# The long diffusive SNS junction and the Thouless energy

## Problem 1. The energy that sets the critical current

**Lecturer:** A uniform normal wire (N) of length $L$, diffusion constant $D$ and resistance $R_N$ joins two superconductors (S) with equal gaps $\Delta$ and phase difference $\varphi$. Nothing varies across the wire, and its mean free path is short compared with $L$ and with the decay lengths found below. It has no pairing interaction, no magnetic field and no pair-breaking scattering.

Take $e>0$ and measure the position $x$ in units of $L$, with the ends at $x=\pm1/2$; a prime means $d/dx$. Write the Matsubara frequencies as energies, $\omega_n=(2n+1)\pi k_BT$ with $n=0,1,2,\dots$ For each of them the normal and anomalous Green functions are $G=\cos\theta$ and $F=\sin\theta\,e^{i\chi}$, and they obey the Usadel equations

$$\frac{\hbar D}{2L^2}\left(\theta''-\chi'^2\sin\theta\cos\theta\right)=\omega_n\sin\theta,\qquad j\equiv\chi'\sin^2\theta=\text{const}.\tag{1}$$

The interfaces are transparent and the electrodes massive, by which we mean that $\theta$ and $\chi$ take their bulk values at the ends:

$$\theta(\pm\tfrac12)=\theta_s=\arctan\frac{\Delta}{\omega_n},\qquad \chi(\pm\tfrac12)=\pm\frac{\varphi}{2}.\tag{2}$$

The supercurrent, counted positive for positive $j$, is

$$eR_NI=2\pi k_BT\sum_{n=0}^{\infty}j_n,\qquad j=\operatorname{Im}(F^*F'),\tag{3}$$

and the critical current $I_c$ is its maximum over $\varphi$. Define the Thouless energy $E_{\rm Th}=\hbar D/L^2$. Show that for $E_{\rm Th}\ll\Delta$ and $k_BT\ll\Delta$ the product $eR_NI_c$ is $E_{\rm Th}$ times a function of $k_BT/E_{\rm Th}$.

### Solution

**Student:** The electrodes supply the pairs, so how can $\Delta$ drop out? I grant that the first of Eqs. (1), divided by $E_{\rm Th}/2$, has a single parameter:

$$\theta''-\chi'^2\sin\theta\cos\theta=\kappa_n^2\sin\theta,\qquad \kappa_n^2=\frac{2\omega_n}{E_{\rm Th}}=(2n+1)\ell^2.\tag{4}$$

Here I have introduced the thermal length $L_T$ and the reduced length $\ell$,

$$L_T=\sqrt{\frac{\hbar D}{2\pi k_BT}},\qquad \ell=\frac{L}{L_T},\qquad \ell^2=\frac{2\pi k_BT}{E_{\rm Th}}.\tag{5}$$

**Lecturer:** Then the gap enters through the boundary angle $\theta_s$, and that angle saturates. Let $\Delta/E_{\rm Th}\to\infty$ at fixed $k_BT/E_{\rm Th}$. For each $n$ we get $\theta_s\to\pi/2$, so $j_n$ becomes a function $j(\kappa_n,\varphi)$. With $2\pi k_BT=\ell^2E_{\rm Th}$, Eq. (3) gives

$$eR_NI_c=E_{\rm Th}\,\max_\varphi\,\ell^2\sum_{n=0}^\infty j\!\left(\sqrt{2n+1}\,\ell,\varphi\right)\equiv E_{\rm Th}\,f\!\left(\frac{k_BT}{E_{\rm Th}}\right).\tag{6}$$

**Student:** You took the limit term by term. However large $\Delta$ is, the sum contains frequencies above it, and for those $\theta_s$ is less than $\pi/4$.

**Lecturer:** Those terms have $\kappa_n^2>2\Delta/E_{\rm Th}\gg1$. Problem 3 shows that at large $\kappa$ a term is at most a constant times $\kappa e^{-\kappa}$, whatever the gap. Their sum therefore vanishes in the limit, and Eq. (6) stands.

## Problem 2. One interface

**Lecturer:** Remove one electrode and let the wire extend to infinity, with no current and $\theta\to0$ far away. Find $\theta$ at the distance $\xi$ from the interface, again in units of $L$, and find the amplitude of its tail. Drop the index $n$.

### Solution

**Student:** With $j=0$ the phase is constant and $\theta''=\kappa^2\sin\theta$. Why not linearise and write $|F|=\sin\theta_s\,e^{-\kappa\xi}$?

**Lecturer:** Because $\theta$ starts at $\theta_s$, which tends to $\pi/2$, and there $\sin\theta$ cannot be replaced by $\theta$. Multiply by $2\theta'$ and integrate, fixing the constant at infinity:

$$\theta'^2=2\kappa^2(1-\cos\theta)=4\kappa^2\sin^2\frac{\theta}{2}.$$

The decaying branch has $\theta'=-2\kappa\sin(\theta/2)$. Since the derivative of $\ln\tan(\theta/4)$ with respect to $\theta$ is $1/[2\sin(\theta/2)]$, this integrates to

$$\tan\frac{\theta}{4}=\tan\frac{\theta_s}{4}\,e^{-\kappa\xi}.\tag{7}$$

For $\kappa\xi\gg1$ the angle is small, and

$$|F|\simeq\theta\simeq a\,e^{-\kappa\xi},\qquad a=4\tan\frac{\theta_s}{4}.\tag{8}$$

**Student:** So my decay length $L/\kappa$ was right, and for $n=0$ it equals $L_T$. My amplitude was wrong. For $\theta_s=\pi/2$ I need $t=\tan(\pi/8)$. The double-angle formula gives $2t/(1-t^2)=1$, so

$$t=\sqrt2-1,\qquad t^2=3-2\sqrt2=\frac{1}{3+2\sqrt2}.$$

The amplitude is then $a=4t=$ 1.66, where linearising gave 1.

## Problem 3. Matching the two interfaces

**Lecturer:** Restore the second electrode and find $j$ for $\kappa\gg1$ by joining two solutions of the form (7).

### Solution

**Student:** I object to adding them. The equation is nonlinear, so a sum of solutions is no solution.

**Lecturer:** We add them where it is linear. For $\kappa\gg1$ both tails are small in the interior. There $F\simeq\theta e^{i\chi}$, and

$$F''=\left[\theta''-\theta\chi'^2+\frac{i}{\theta}\left(\theta^2\chi'\right)'\right]e^{i\chi}=\kappa^2F,$$

by Eq. (4) and the constancy of $j$. The general solution has two exponentials. Each must reproduce the tail (8) of its own electrode, with that electrode's phase:

$$F=a\left[e^{-i\varphi/2}e^{-\kappa(1/2+x)}+e^{i\varphi/2}e^{-\kappa(1/2-x)}\right].\tag{9}$$

Call the two terms $F_1$ and $F_2$, so that $F'=\kappa(F_2-F_1)$. The products $F_1^*F_1$ and $F_2^*F_2$ are real and carry no current. The cross terms give $2\kappa\operatorname{Im}(F_1^*F_2)$, and $F_1^*F_2=a^2e^{-\kappa}e^{i\varphi}$. Hence

$$j=2a^2\kappa e^{-\kappa}\sin\varphi=32\tan^2\frac{\theta_s}{4}\;\kappa e^{-\kappa}\sin\varphi.\tag{10}$$

Since $j$ is constant along the wire, its value in the interior holds at the ends too.

**Student:** But Eq. (7) was derived for zero current. With a current the phase drifts, so the tail need not arrive with the phase of its electrode.

**Lecturer:** Integrate the drift $\chi'=j/\sin^2\theta$ out to a distance $\xi$, using Eqs. (8) and (10). The integrand grows as $e^{2\kappa\xi}$, and the accumulated phase is of order $e^{-\kappa(1-2\xi)}$. Now match at $\xi=1/4$. The drift there is of order $e^{-\kappa/2}$, as is the ratio of the far tail to the near one, while $\theta$ is of order $e^{-\kappa/4}$. All three vanish as $\kappa\to\infty$, so Eqs. (7) and (9) hold together in that region.

**Student:** Then Eq. (10) is the leading term at large $\kappa$. Because $\theta_s\le\pi/2$, it is at most $32t^2\kappa e^{-\kappa}$, which is the bound that Problem 1 needed. And since the amplitude enters squared, for $\theta_s=\pi/2$ my linearised tail would have made the current too small by the factor $16t^2=$ 2.75.

## Problem 4. The critical current at high temperature

**Lecturer:** Sum over the frequencies and find $I_c$ for $E_{\rm Th}\ll k_BT\ll\Delta$.

### Solution

**Student:** Here $\ell\gg1$, and every $\kappa_n$ is at least $\ell$, so Eq. (10) applies to all terms. The current is proportional to $\sin\varphi$, with its maximum at $\varphi=\pi/2$:

$$eR_NI_c=64\pi k_BT\sum_{n=0}^\infty\tan^2\!\left(\frac14\arctan\frac{\Delta}{\omega_n}\right)\kappa_ne^{-\kappa_n}.\tag{11}$$

I will not keep just the first term without a bound, though. The exponents grow as $\sqrt{2n+1}$, so this is no geometric series.

**Lecturer:** The tangent decreases with $n$, so replacing it by its value at $n=0$ overestimates the remainder. The function $\kappa e^{-\kappa}$ decreases for $\kappa>1$, so its sum over $n\ge1$ is at most the term $n=1$ plus the integral over $n$ from 1 to infinity. With $dn=\kappa\,d\kappa/\ell^2$ that integral is

$$\frac{1}{\ell^2}\int_{\sqrt3\,\ell}^\infty\kappa^2e^{-\kappa}\,d\kappa=\frac{3\ell^2+2\sqrt3\,\ell+2}{\ell^2}\,e^{-\sqrt3\,\ell}.$$

Dividing by $\ell e^{-\ell}$, the remainder relative to the first term is at most

$$\delta=\left[\sqrt3+\frac{3\ell^2+2\sqrt3\,\ell+2}{\ell^3}\right]e^{-(\sqrt3-1)\ell},\tag{12}$$

which vanishes at large $\ell$.

**Student:** The first term still contains the gap.

**Lecturer:** Write $\theta_s=\pi/2-\arctan(\omega_0/\Delta)$. The logarithmic derivative of $\tan^2(\theta_s/4)$ is $1/\sin(\theta_s/2)$, which equals $\sqrt2$ at $\pi/2$. To first order in $k_BT/\Delta$, therefore,

$$\tan^2\frac{\theta_s}{4}\simeq t^2\left(1-\sqrt2\,\frac{\pi k_BT}{\Delta}\right).\tag{13}$$

For $k_BT\ll\Delta$ the bracket tends to 1. Using $64\pi k_BT=32\ell^2E_{\rm Th}$ and $\kappa_0=\ell$, we obtain

$$\boxed{\,eR_NI_c=\frac{32}{3+2\sqrt2}\,E_{\rm Th}\left(\frac{L}{L_T}\right)^3e^{-L/L_T}\,}\qquad E_{\rm Th}\ll k_BT\ll\Delta.\tag{14}$$

The prefactor is 5.49. By Eq. (5), $L/L_T$ is a function of $k_BT/E_{\rm Th}$, so this result has the scaling form (6).

## Problem 5. Zero temperature

**Lecturer:** Take $\theta_s=\pi/2$, $0<\varphi<\pi$, and the solution with $0<\theta\le\pi/2$. Reduce Eqs. (1) to integrals without assuming that $\kappa$ is large. Use them to test the matching and to find $f(0)$.

### Solution

**Student:** Equation (14) peaks at $\ell=3$ and then falls to zero as $\ell^3$. Does the supercurrent disappear on cooling?

**Lecturer:** That equation was derived for $\ell\gg1$. At small $\ell$ the lowest $\kappa_n$ are small, so there is no linear interior, and the bound (12) no longer confines the remainder. Return to Eq. (4), insert $\chi'=j/\sin^2\theta$, multiply by $2\theta'$ and integrate:

$$\theta'^2+\frac{j^2}{\sin^2\theta}+2\kappa^2\cos\theta=\text{const}.$$

Equation (4) makes $\theta''$ positive, so $\theta$ has a single minimum. The first integral makes $\theta$ symmetric about that minimum, and the equal boundary values put it at $x=0$. Set $u=\cos\theta$ and $u_0=u(0)$, and define $w>0$ by

$$j=\kappa w\,(1-u_0^2).$$

Fix the constant at $x=0$, where $\theta'=0$, and multiply by $1-u^2$. The result is

$$u'^2=\kappa^2P(u),\qquad P(u)=(u_0-u)\left[2(1-u^2)+w^2(1-u_0^2)(u_0+u)\right].\tag{15}$$

Over the left half of the wire $u$ rises from 0 to $u_0$, while $x$ advances by $1/2$ and $\chi$ by $\varphi/2$. Integrating $dx=du/u'$ and $d\chi=j\,dx/(1-u^2)$ gives

$$\kappa=2\int_0^{u_0}\frac{du}{\sqrt{P}},\qquad \varphi=2w(1-u_0^2)\int_0^{u_0}\frac{du}{(1-u^2)\sqrt{P}}.\tag{16}$$

**Student:** These give $\kappa$ and $\varphi$ in terms of $u_0$ and $w$, whereas I need $j$ in terms of $\kappa$ and $\varphi$.

**Lecturer:** Choose $\varphi$ and $u_0$, and solve the second equation numerically for $w$. The first then gives $\kappa$, and the definition of $w$ gives $j$. For $\varphi=\pi/2$:

| $u_0$ | $\kappa$ | $j$ from Eqs. (16) | Ratio to Eq. (10) |
|---|---|---|---|
| 0.9 | 3.47 | 0.582 | 0.9812 |
| 0.98 | 4.98 | 0.188 | 0.9984 |
| 0.999 | 7.92 | 0.0158 | 1.0000 |

**Student:** The last ratio is within one percent of unity, which confirms the matching, including its prefactor. Now for $T\to0$. The frequencies are spaced by $2\pi k_BT$, so the sum (3) becomes an integral over $\omega$. With $\omega=E_{\rm Th}\kappa^2/2$,

$$\frac{eR_NI(\varphi)}{E_{\rm Th}}=\int_0^\infty j(\kappa,\varphi)\,\kappa\,d\kappa.\tag{17}$$

Can I set $\varphi=\pi/2$ again?

**Lecturer:** No. At $\kappa=0$ the solution is $\theta=\pi/2$ and $\chi=\varphi x$, so $j=\varphi$, which is no sine. We have to evaluate Eq. (17) at several phases. At fixed $\varphi$, letting $u_0$ run from 0 to 1 takes $\kappa$ from 0 to infinity. Use $z=2\operatorname{artanh}u_0$ as the variable, interpolate $e^zj$ and $\kappa^2/2$ by polynomials through the nine Gauss–Radau–Laguerre nodes, and integrate $j\,d(\kappa^2/2)$. Three phases bracket the maximum:

| $\varphi$ (rad) | $eR_NI/E_{\rm Th}$ |
|---|---|
| 1.9 | 10.79 |
| 2.0 | 10.83 |
| 2.1 | 10.78 |

The parabola through these points has its vertex at $\varphi=$ 2.0 rad and gives $f(0)=$ 10.83. Thus, at $T=0$ and for $\Delta/E_{\rm Th}\to\infty$, the critical current is finite: $eR_NI_c=$ 10.83 $E_{\rm Th}$.

## Problem 6. A Nb/Cu/Nb wire

**Lecturer:** A copper wire between niobium electrodes has $L=$ 1000 nm and $D=$ 250 cm²/s. Model it by the premises of Problem 1, with an assumed temperature-independent gap $\Delta=$ 1.3 meV and an assumed resistance $R_N=$ 0.2 Ω. The currents that follow belong to this model. Find the zero-temperature critical current in the large-gap limit, and compare it with the values at 1 K, 1.5 K and 2 K.

### Solution

**Student:** The Thouless energy is $E_{\rm Th}=\hbar D/L^2=$ 0.0165 meV, or $E_{\rm Th}/k_B=$ 0.191 K. The ratio $\Delta/E_{\rm Th}$ is 79.0, so the junction is long. The large-gap limit of Problem 5 gives $R_NI_c=$ 0.178 mV at $T=0$, and hence $I_c=$ 0.891 mA. At the three temperatures I evaluate both the closed form (14) and the sum (11):

| $T$ (K) | $k_BT/E_{\rm Th}$ | $L_T$ (nm) | $L/L_T$ | $eR_NI_c/E_{\rm Th}$, Eq. (14) | $I_c$ (mA), Eq. (14) | $I_c$ (mA), Eq. (11) |
|---|---|---|---|---|---|---|
| 1 | 5.24 | 174 | 5.74 | 3.34 | 0.275 | 0.205 |
| 1.5 | 7.86 | 142 | 7.03 | 1.69 | 0.139 | 0.0877 |
| 2 | 10.5 | 123 | 8.11 | 0.879 | 0.0723 | 0.0387 |

The last column is lower in every row, although $\Delta/k_BT$ is 15.1 in the first. Have we dropped too many frequencies?

**Lecturer:** The dropped terms are positive, so they cannot lower the current, and at 1 K Eq. (12) limits them to 3.6 percent of the first term. The reduction comes from the gap. The expansion parameter in Eq. (13) is $\sqrt2\,\pi k_BT/\Delta$, which is 0.295 at that temperature. Without expanding, the factor $\tan^2(\theta_s/4)/t^2$ for $n=0$ is 0.736. The higher frequencies raise the ratio of Eq. (11) to Eq. (14) to 0.746. At 2 K that ratio has fallen to 0.535. For the assumed gap the matching result is the last column, and Eq. (14) is its leading term in the large-gap limit.

The sum (11) for $\Delta=$ 1.3 meV falls ever further below Eq. (14) as the wire warms beyond 1 K, while the same sum in the large-gap limit merges with Eq. (14). The plot shows these three currents against $T$ for our wire, with $E_{\rm Th}/k_B=$ 0.191 K and $R_N=$ 0.2 Ω, and the horizontal line is the large-gap value at $T=0$. Toward the vertical line, where $L/L_T=3$ and Eq. (14) peaks, the dropped frequencies do matter, and all three curves leave the range $\ell\gg1$ for which we derived them.

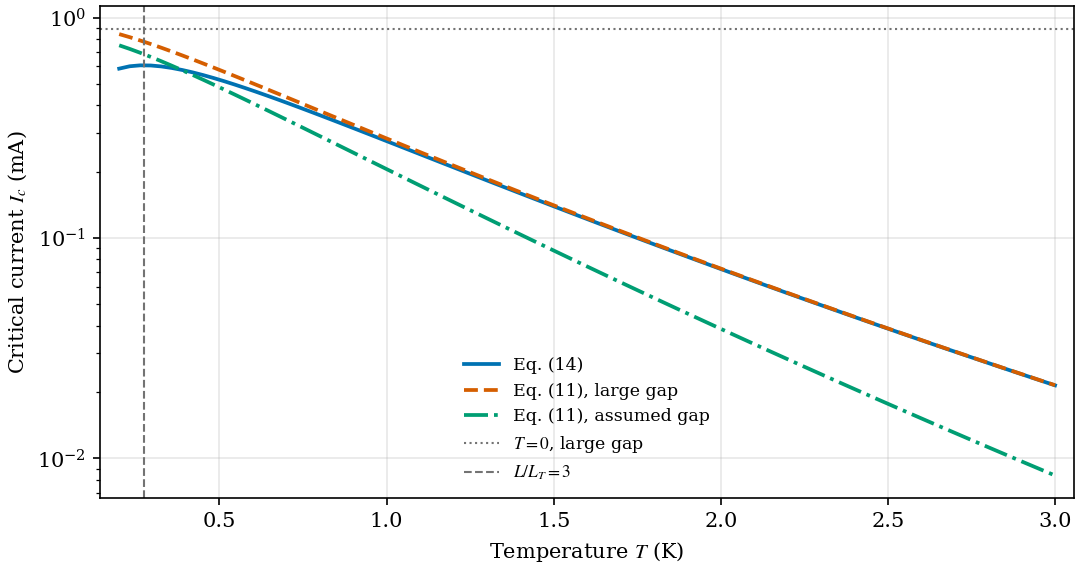

**Student:** Then the comparison with $f(0)$ uses Eq. (14), since both take the gap as large. In that limit, keeping only the term $n=0$ at the finite temperatures, $eR_NI_c$ falls from 10.83 $E_{\rm Th}$ at zero temperature to 3.34 $E_{\rm Th}$ at 1 K and to 0.879 $E_{\rm Th}$ at 2 K. These are 31 and 8.1 percent of the zero-temperature value.

**Lecturer:** And the gap has been held fixed throughout, so this fall comes from $L_T$ shrinking below $L$. By Eq. (6), a wire twice as long with the same $D$ reaches the same percentages at one quarter of these temperatures, with one quarter of the product $R_NI_c$.